## Overspill load of a short solder joint

A molten solder joint connects two parallel, coaxial circular pads of radius $a$ at spacing $h$. Each pad is surrounded by a flat, flush mask that the solder does not wet. The following premises and conventions hold throughout.

- The joint is axisymmetric and mirror-symmetric about its midplane. The surface tension $\gamma$ is constant, and the weight of the liquid is neglected, so the pressure excess $\Delta p$ over the surrounding gas is uniform.
- The load $W$ is the downward force on the upper plate, counted positive in compression. It changes slowly enough for the liquid to pass through equilibrium states.
- The contact angle $\theta$ is measured through the liquid. A cylindrical joint has $\theta=\pi/2$, and a bulging one has $\theta>\pi/2$.
- The mask has the advancing angle $\theta_m$, with $\pi/2<\theta_m<\pi$. The line at the pad edge moves out when $\theta$ reaches $\theta_m$. The receding angle on the pad is below $\pi/2$, so a bulging joint does not withdraw from the edge.

Write $\delta=\theta-\pi/2$, so that $|\cos\theta|=\sin\delta$ and $\sin\theta=\cos\delta$. The value at $\theta_m$ is $\delta_m$. Also write $P=\Delta p/\gamma$, which is an inverse length.

### Problem 1. Load and shape

Let $r(z)$ be the radius of the free surface on the lower half of the joint, and let $\chi$ be the tilt of its meridian from the vertical, with $dr/dz=\tan\chi$. Find the load in terms of $P$, and express the height as an integral over $\chi$.

**Solution.** Cut the joint by a horizontal plane at radius $r$ and consider everything above the cut. The pressure excess pushes this body up with force $\pi r^2\Delta p$. The cut surface pulls it down with force $2\pi r\gamma\cos\chi$. Balance with the load gives

$$W=\pi r^2\gamma P-2\pi r\gamma\cos\chi .$$

The value of $W$ is the same for every cut. At the pad edge $r=a$ and $\chi=\delta$, hence

$$W=\pi a^2\gamma P-2\pi a\gamma\cos\delta. \tag{1}$$

Differentiating the balance along the meridian at constant $W$ gives

$$(Pr-\cos\chi)\,dr+r\sin\chi\,d\chi=0 .$$

With $dz=dr\cot\chi$ this becomes

$$dz=-\frac{\cos\chi\,d\chi}{P-\cos\chi/r}.$$

For a bulge whose tilt falls steadily from $\delta$ at the lower edge to zero at the midplane, the denominator is positive, and

$$\frac h2=\int_0^{\delta}\frac{\cos\chi\,d\chi}{P-\cos\chi/r}. \tag{2}$$

### Problem 2. Pressure in a short joint

Show that $P=2\sin\delta/h$ to leading order in $h/a$ at fixed $\delta>0$. Then find the load to the same order.

**Solution.** The denominator in (2) does not exceed $P$. Therefore

$$\frac h2\ge\frac{1}{P}\int_0^\delta\cos\chi\,d\chi=\frac{\sin\delta}{P},\qquad P\ge\frac{2\sin\delta}{h}.$$

If $h<2a\sin\delta$, it follows that $Pa>1$. The radius grows from the edge to the midplane, so $r\ge a$ and the denominator is at least $P-1/a$. This supplies the opposite bound:

$$2\sin\delta\le Ph\le\frac{2\sin\delta}{1-1/(Pa)},\qquad \frac1{Pa}\le\frac{h}{2a\sin\delta}.$$

As $h/a\to0$ at fixed $\delta$, both bounds on $Ph$ tend to $2\sin\delta$. The meridian then has curvature $P$ to leading order: it is a circular arc of radius $h/(2\sin\delta)$.

In (1) the pressure term is of order $a^2\gamma/h$, while the surface-tension term is of order $a\gamma$. The ratio of the second to the first is of order $h/a$. Hence

$$W=\frac{2\pi a^2\gamma|\cos\theta|}{h}\left[1+O\!\left(\frac ha\right)\right]. \tag{3}$$

### Problem 3. The pinning threshold

The joint contains a fixed solder volume $V$. Its height therefore changes as the load rises. Find the load at which the contact line leaves the pad edge, and show that the change in height does not affect the leading-order result.

**Solution.** From Problem 1, $dr=-\sin\chi\,d\chi/(P-\cos\chi/r)$. The bulge at the midplane consequently satisfies

$$r_{\max}-a\le\frac{1-\cos\delta}{P-1/a}=O(h).$$

The cross-section differs from $\pi a^2$ by a relative amount of order $h/a$, so

$$V=\pi a^2h\left[1+O\!\left(\frac ha\right)\right].$$

To leading order the height is thus $h_0=V/(\pi a^2)$, independent of the angle. Substitution in (3) gives

$$W(\theta)=\frac{2\pi a^2\gamma|\cos\theta|}{h_0},\qquad
\frac{dW}{d\theta}=\frac{2\pi a^2\gamma\sin\theta}{h_0}>0
\quad\left(\frac\pi2<\theta<\pi\right).$$

A rising load increases the edge angle until it reaches $\theta_m$. The overspill load is

$$\boxed{W_*=\frac{2\pi a^2\gamma|\cos\theta_m|}{h}} \tag{4}$$

to leading order in $h/a$. At this order $h$ may be the height at the threshold or the nominal height $h_0$.

### Problem 4. Spreading beyond the threshold

Both masks extend beyond the region considered. Use virtual work to find the radius $b$ of the contact lines when $W>W_*$, and recover (4) as the case $b=a$.

**Solution.** At an advancing line the liquid surface pulls outward along the mask with force $\gamma|\cos\theta_m|$ per unit length, and the mask supplies the opposing force. Covering a unit area of mask therefore takes work $\gamma|\cos\theta_m|$. When both lines advance by $db$, the work on the two masks is

$$2\,\gamma|\cos\theta_m|\,2\pi b\,db=4\pi b\gamma|\cos\theta_m|\,db .$$

The area of the free side surface is of order $bh$. At fixed volume $h\propto b^{-2}$, so the change in side-surface energy is of order $\gamma h\,db$. It is smaller than the mask work by a factor of order $h/b$ and drops out at leading order.

Volume conservation gives $h=V/(\pi b^2)$ and $dh=-2h\,db/b$. The load does work $-W\,dh=2Wh\,db/b$. Equating the two works yields

$$W=\frac{2\pi b^2\gamma|\cos\theta_m|}{h}=\frac{2\pi^2b^4\gamma|\cos\theta_m|}{V}.$$

At $b=a$ this is (4), obtained here without the pressure. For larger loads,

$$\frac ba=\left(\frac W{W_*}\right)^{1/4},\qquad
\frac h{h_0}=\left(\frac W{W_*}\right)^{-1/2}. \tag{5}$$

The load needed for further advance rises with $b$. At a fixed load above $W_*$ the lines therefore stop at the radius in (5).

How does a short joint take up a load that rises through the overspill threshold? The plot shows the leading-order contact-line radius, height and edge-angle cosine, each relative to its value at the threshold, with $a$, $V$, $\gamma$ and $\theta_m$ held fixed. Below $W_*$ only the edge angle changes; above it the angle stays at $\theta_m$, while the lines advance and the joint becomes thinner.

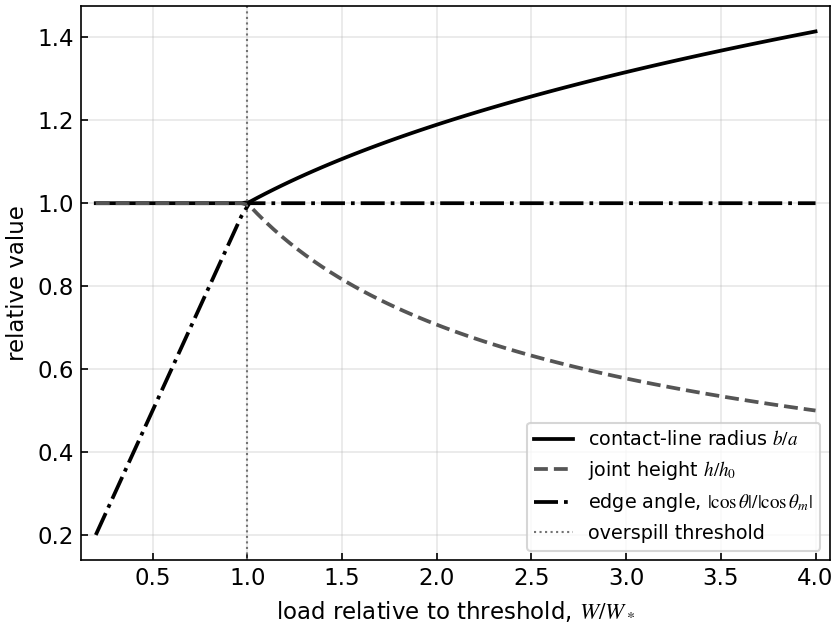

### Problem 5. First correction for finite height

Find the first correction to (4) at fixed $\theta_m$. Give it once in terms of the threshold height $h$ and once in terms of the nominal height $h_0=V/(\pi a^2)$.

**Solution.** Write $s=\sin\delta_m$ and $c=\cos\delta_m$. Expanding the integrand of (2) to first order in $1/(Pa)$, with $r$ replaced by $a$ in the correction, gives

$$\frac{Ph}{2}=s+\frac{J}{Pa},\qquad
J=\int_0^{\delta_m}\cos^2\chi\,d\chi=\frac{\delta_m+sc}{2}.$$

Inserting $P=2s/h$ in the small term yields

$$P=\frac{2s}{h}+\frac{J}{as}.$$

Equation (1) then becomes

$$W_*=\frac{2\pi a^2\gamma s}{h}\left(1+C_h\frac ha\right),\qquad
C_h=\frac{J}{2s^2}-\frac cs=\frac{\delta_m-3sc}{4s^2}. \tag{6}$$

For the second form, the volume of the bulge is needed. The circular arc of radius $h/(2s)$ and its chord enclose the area

$$A=\frac{h^2}{4s^2}(\delta_m-sc).$$

To first order the bulge adds the volume $2\pi aA$ to the cylinder, so

$$h_0=h\left(1+\frac{\delta_m-sc}{2s^2}\frac ha\right).$$

Eliminating $h$ from (6) gives

$$W_*=\frac{2\pi a^2\gamma s}{h_0}\left(1+C_V\frac{h_0}a\right),\qquad
C_V=C_h+\frac{\delta_m-sc}{2s^2}=\frac{3\delta_m-5sc}{4s^2}. \tag{7}$$

As $\delta_m\to0$, both coefficients approach $-1/(2\delta_m)$. For a mask angle close to $\pi/2$, the first correction is therefore small when $h/a\ll2|\cos\theta_m|$. A small ratio $h/a$ does not by itself secure this condition.

### Problem 6. A Sn-Pb flip-chip pad bordered by polyimide

A model flip chip has 400 equal Sn-Pb joints that share the total load equally. Each pad has radius 50 µm, and each joint contains 80000 µm³ of molten solder. Flush polyimide borders the pads on both faces. The assumed surface tension is 0.5 N/m, and the assumed advancing angle on polyimide is 140°. The results below belong to this model.

Find the overspill load. Then determine the state of the joints under total loads of 0.15 N and 0.5 N.

**Solution.** The nominal height is

$$h_0=\frac{V}{\pi a^2},$$

which equals 10.2 µm, and $h_0/a$ is 0.204. Equation (4) with this height gives a leading-order overspill load of 0.591 mN per joint.

For the assumed angle, $C_V$ is 0.0664. Equation (7) raises the load to 0.599 mN per joint, or 0.239 N for the whole chip.

This value can be tested against the full meridian. Equation (1) converts the corrected load into $P$. The balance of Problem 1, solved for the radius, reads

$$r(\chi)=\frac{\cos\chi+\sqrt{\cos^2\chi+P^2a^2-2Pa\cos\delta_m}}{P},$$

and the volume is

$$V=2\pi\int_0^{\delta_m}\frac{r^2\cos\chi\,d\chi}{P-\cos\chi/r}.$$

Numerical integration returns 7.95 × 10⁴ µm³, which agrees with the specified volume within 2 percent.

**Lower load.** Each joint carries 0.375 mN, which is below the threshold. The lines stay at the pad edges. From the leading-order relation of Problem 3,

$$|\cos\theta|=\frac{Wh_0}{2\pi a^2\gamma},$$

so the edge angle is 119°, below the advancing angle.

**Higher load.** Each joint carries 1.25 mN, which is above the threshold. The solder spills onto the polyimide. With the leading-order threshold in (5), the results are:

| Quantity | Value |
|---|---|
| Final contact-line radius $b$ | 60.3 µm |
| Overspill width $b-a$ | 10.3 µm |
| Final joint height $h$ | 7.00 µm |

At fixed surface tension and mask angle, (4) with $h_0=V/(\pi a^2)$ gives $W_*\propto a^4/V$. Doubling the solder volume on the same pad halves the leading-order overspill load, provided that the joint remains short.